# Effective solubility of HF from a six-state cell

Hydrogen fluoride vapour stands above an acid sump at 45 °C. The sump holds 1 percent of fluoride by mass, counted as HF. Dissolved fluoride takes three forms: molecular HF, fluoride F⁻ and bifluoride HF₂⁻. The goal is to relate the total dissolved fluoride to the HF partial pressure $p$ through a model with six states per cell. Cover the text below each question until you have an answer.

## 1. The model and its conventions

Divide the solution into equal cells of volume $v$. A cell contains plain water or one solute species, and different cells do not interact. The gas is ideal and consists of single HF molecules. Temperature and the chemical potential of water are fixed.

Each state $i$ is built from a plain-water cell by adding $n_i$ molecules of HF and $z_i$ protons. A negative $z_i$ means that protons are removed. With this bookkeeping $n_i$ is the number of fluorine atoms and $z_i$ is the charge in units of the elementary charge.

**Predict:** what are $n$ and $z$ for HF₂⁻?

Two HF molecules minus one proton give HF₂⁻, so $n=2$ and $z=-1$. The full list is:

| State | $n$ | $z$ |
|---|---|---|
| plain water | 0 | 0 |
| H⁺ (hydrated) | 0 | +1 |
| OH⁻ | 0 | −1 |
| HF | 1 | 0 |
| F⁻ | 1 | −1 |
| HF₂⁻ | 2 | −1 |

Let $\mu$ be the chemical potential of HF, $\eta$ that of the proton, and $\varepsilon_i$ the free energy of state $i$ relative to plain water. The statistical weight of a state is

$$W_i=\exp\!\left[-\frac{\varepsilon_i-n_i\mu-z_i\eta}{k_BT}\right],\qquad W_0=1 .$$

The probability of state $i$ is $P_i=W_i/\xi$, where $\xi$ is the sum of all six weights.

Concentrations are given as pure numbers, in units of $c^\circ=1$ mol/L. Let $\nu=vN_Ac^\circ$, and define

$$x_i=\frac{P_i}{\nu P_0}=\frac{W_i}{\nu}.$$

This is the amount of species $i$ per volume of plain-water cells. The amount per total volume is $P_i/\nu=x_i/\xi$. The two measures will be compared in section 6.

## 2. Mass action comes out of the weights

Write $h=x_{\mathrm{H^+}}$ and $a=x_{\mathrm{HF}}$.

**Predict:** in the ratio $x_{\mathrm{H^+}}x_{\mathrm{F^-}}/x_{\mathrm{HF}}$, which of $\mu$ and $\eta$ survives?

Neither does. The numerator contains one HF unit and a net proton count of zero, and so does the denominator. The ratio therefore does not depend on $\mu$ or $\eta$, and it is the acid constant $K_a$. The same count applies to the other two equilibria:

$$K_a=\frac{h\,x_{\mathrm{F^-}}}{a},\qquad K_2=\frac{x_{\mathrm{HF_2^-}}}{a\,x_{\mathrm{F^-}}},\qquad K_w=h\,x_{\mathrm{OH^-}} .$$

For an ideal gas $e^{\mu/k_BT}$ is proportional to $p$ at fixed temperature. The weight of the HF state contains this factor once, so $a=Hp$ with a constant Henry solubility $H$. The other species follow:

$$x_{\mathrm{F^-}}=\frac{K_aa}{h},\qquad x_{\mathrm{HF_2^-}}=\frac{K_2K_aa^2}{h},\qquad x_{\mathrm{OH^-}}=\frac{K_w}{h}.$$

The sum of weights is now explicit:

$$\xi=1+\nu\left(h+\frac{K_w}{h}+a+\frac{K_aa}{h}+\frac{K_2K_aa^2}{h}\right).$$

## 3. Count the fluorine

The mean number of fluorine atoms per cell is $\langle n\rangle=\partial\ln\xi/\partial\ln p$ at fixed $h$, because each weight varies as $p^{n_i}$.

**Predict:** which term acquires a factor 2?

The bifluoride term does, since it varies as $p^2$. Dividing $\langle n\rangle$ by $\nu P_0=\nu/\xi$ gives the total fluoride

$$\boxed{C_T=Hp\left(1+\frac{K_a}{h}\right)+\frac{2K_2K_a(Hp)^2}{h}}$$

The cell size has cancelled. In this measure the result holds for every $\nu$, without a dilute limit. The effective solubility is

$$H_{\mathrm{eff}}=\frac{C_T}{p}=H\left(1+\frac{K_a}{h}+\frac{2K_2K_aHp}{h}\right).$$

At fixed acidity it grows linearly with $p$, and the slope comes from bifluoride.

## 4. Count the charge

In unbuffered water no other ions are present, and $h$ must adjust until the mean charge vanishes. Each weight varies as $h^{z_i}$ at fixed $p$, so $\langle z\rangle=\partial\ln\xi/\partial\ln h$.

**Predict:** does the factor 2 of bifluoride appear again?

It does not. Bifluoride carries two fluorine atoms but one negative charge. Setting $\langle z\rangle=0$ gives

$$h-\frac{K_w}{h}-\frac{K_aa}{h}-\frac{K_2K_aa^2}{h}=0,$$

and after multiplication by $h$

$$\boxed{h^2=K_w+K_aHp\,(1+K_2Hp)}$$

For a given $p$ the positive square root yields $h$, and the first boxed formula then yields $C_T$. The model is solved in closed form.

## 5. Put in the sump

The following parameters are assumed for the model at 45 °C: $H$ = 0.03 mol/(L Pa), $K_a$ = 5 × 10⁻⁴, $K_2$ = 4, $K_w$ = 4 × 10⁻¹⁴, a mass of solution per volume of plain-water cells of $\rho$ = 1000 kg/m³ and a cell volume of 0.03 nm³. The equilibrium constants refer to $c^\circ$. All numbers below belong to this model.

With an HF molecular mass of 20.006 amu, a fluoride mass fraction $w$ corresponds to $C_T=w\rho/(m_{\mathrm{HF}}N_A)$, since $\rho$ and $C_T$ refer to the same plain-water volume. For the sump $C_T$ = 0.500 mol/L. The pressure is the unknown, so insert $h$ into $C_T$:

$$C_T=a+\frac{K_aa(1+2K_2a)}{\sqrt{K_w+K_aa(1+K_2a)}} .$$

The right side has one root for each positive $C_T$. To see this, write $h^2/a^2=K_w/a^2+K_a/a+K_aK_2$. This falls as $a$ grows, so $a/h$ and $a^2/h$ both rise, and with them every term of $C_T$.

**Predict:** is free fluoride or bifluoride the more abundant ion? Their ratio is $x_{\mathrm{HF_2^-}}/x_{\mathrm{F^-}}=K_2a$.

The root is $a$ = 0.458, which makes $K_2a$ = 1.83. This exceeds 1, so bifluoride is the more abundant of the two.

| Species | Concentration per plain-water volume (mol/L) |
|---|---|
| HF | 0.458 |
| F⁻ | 0.00899 |
| HF₂⁻ | 0.0165 |
| H⁺ | 0.0255 |
| OH⁻ | 1.57 × 10⁻¹² |

With pH defined as $-\log_{10}h$, the sump has pH 1.59. The HF partial pressure is $p=a/H$ = 15.3 Pa. By the ideal-gas law, the vapour holds $p\,m_{\mathrm{HF}}/(k_BT)$ = 0.115 g/m³ of HF. The effective solubility is 1.09 times $H$.

## 6. Compare the cell with the general statement

The general statement treats a dilute ideal solution. It adds the fluoride in all species and uses concentrations per total volume in the equilibrium constants. The cell gives the same two boxed equations when concentrations are counted per volume of plain-water cells.

**Predict:** at the same $p$, does the cell hold more or less fluoride per total volume than the general statement says?

It holds less, because occupied cells take up part of the volume:

$$C_{\mathrm{vol}}=\frac{C_T}{\xi}.$$

As $\nu\to0$ at fixed concentrations, $\xi\to1$ and the two measures agree. The results for the sump are:

| Quantity at the same $p$ | Total fluoride (mol/L) |
|---|---|
| general statement | 0.500 |
| cell, per plain-water volume | 0.500 |
| cell, per total volume | 0.495 |

The last entry lies 0.911 percent below the first. The charge balance needs no such correction, because the common factor $1/\xi$ drops out of $\langle z\rangle=0$.

## 7. Add base at constant total fluoride

Now raise the pH to 4 with a base whose cation B⁺ forms neither a complex nor a solid with fluoride. Keep $C_T$ and the volume of plain-water cells fixed. B⁺ adds one further state to the cell. Its weight enters $\xi$ but contains no fluorine, so the formula for $C_T$ is unchanged.

**Predict:** what kind of equation must be solved for $a$ when $h$ is prescribed?

It is a quadratic. Its positive root, in a form that avoids subtracting nearly equal numbers, is

$$a=\frac{2C_T}{B+\sqrt{B^2+8K_2K_aC_T/h}},\qquad B=1+\frac{K_a}{h}.$$

The result is $p$ = 1.99 Pa, lower than in the unbuffered sump by a factor of 7.68. Charge balance fixes the required cation concentration:

$$x_{\mathrm{B^+}}=\frac{K_w+K_aa+K_2K_aa^2}{h}-h .$$

This is 0.369 mol/L.

## 8. Dilute the sump instead

Return to the unbuffered sump and reduce its total fluoride $C_T$ to one tenth with pure water.

**Predict:** does the HF pressure fall by a factor of ten, by less or by more?

At the original sump composition, $K_w$ is 6.17 × 10⁻¹¹ times the other term in $h^2$. Set $K_w=0$ and write $y=K_2a$. The effective solubility becomes

$$\frac{H_{\mathrm{eff}}}{H}=1+\frac{K_a(1+2y)}{h}=1+\sqrt{K_aK_2}\,\sqrt{4+\frac{1}{y(1+y)}} .$$

The second equality uses $(1+2y)^2=4y(1+y)+1$. The expression rises when $a$ falls. Dilution lowers $a$, so a larger share of the fluoride becomes ionic, and the pressure falls by more than the factor of ten.

The full equations with $K_w$ retained give a new pressure of 1.47 Pa, a reduction by a factor of 10.4.

In the opposite direction, $y\to\infty$ within the same ideal model gives the lower bound

$$\frac{H_{\mathrm{eff}}}{H}\to1+2\sqrt{K_aK_2},$$

which equals 1.09 for the assumed constants. Bifluoride raises this lower bound above 1: without it, $K_2=0$ and the bound would be 1.

With bifluoride the effective solubility levels off at the bound $1+2\sqrt{K_aK_2}$, whereas without it the curve keeps falling towards 1. The plot shows $H_{\mathrm{eff}}/H$ in unbuffered water against the HF pressure for $K_2$ = 4 and $K_2=0$, with $H$ = 0.03 mol/(L Pa), $K_a$ = 5 × 10⁻⁴ and $K_w$ = 4 × 10⁻¹⁴ held fixed. The two curves nearly meet at low pressure, and at the sump pressure the upper one is already close to its bound.

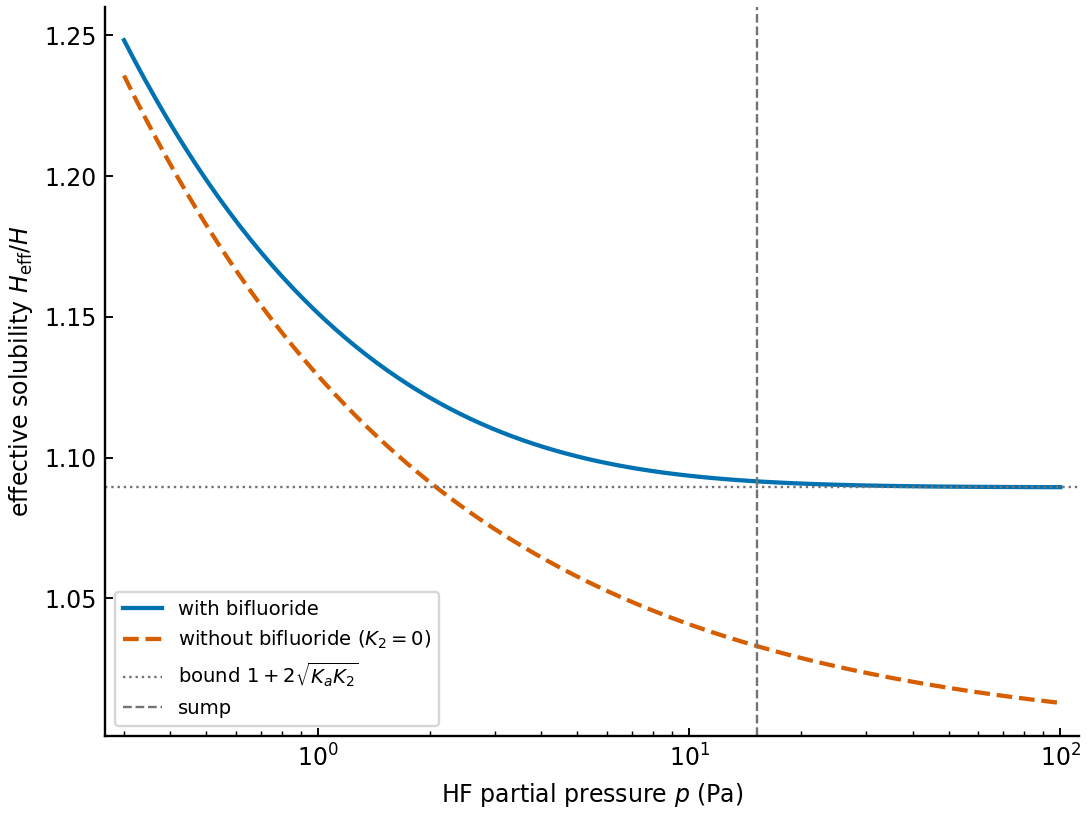

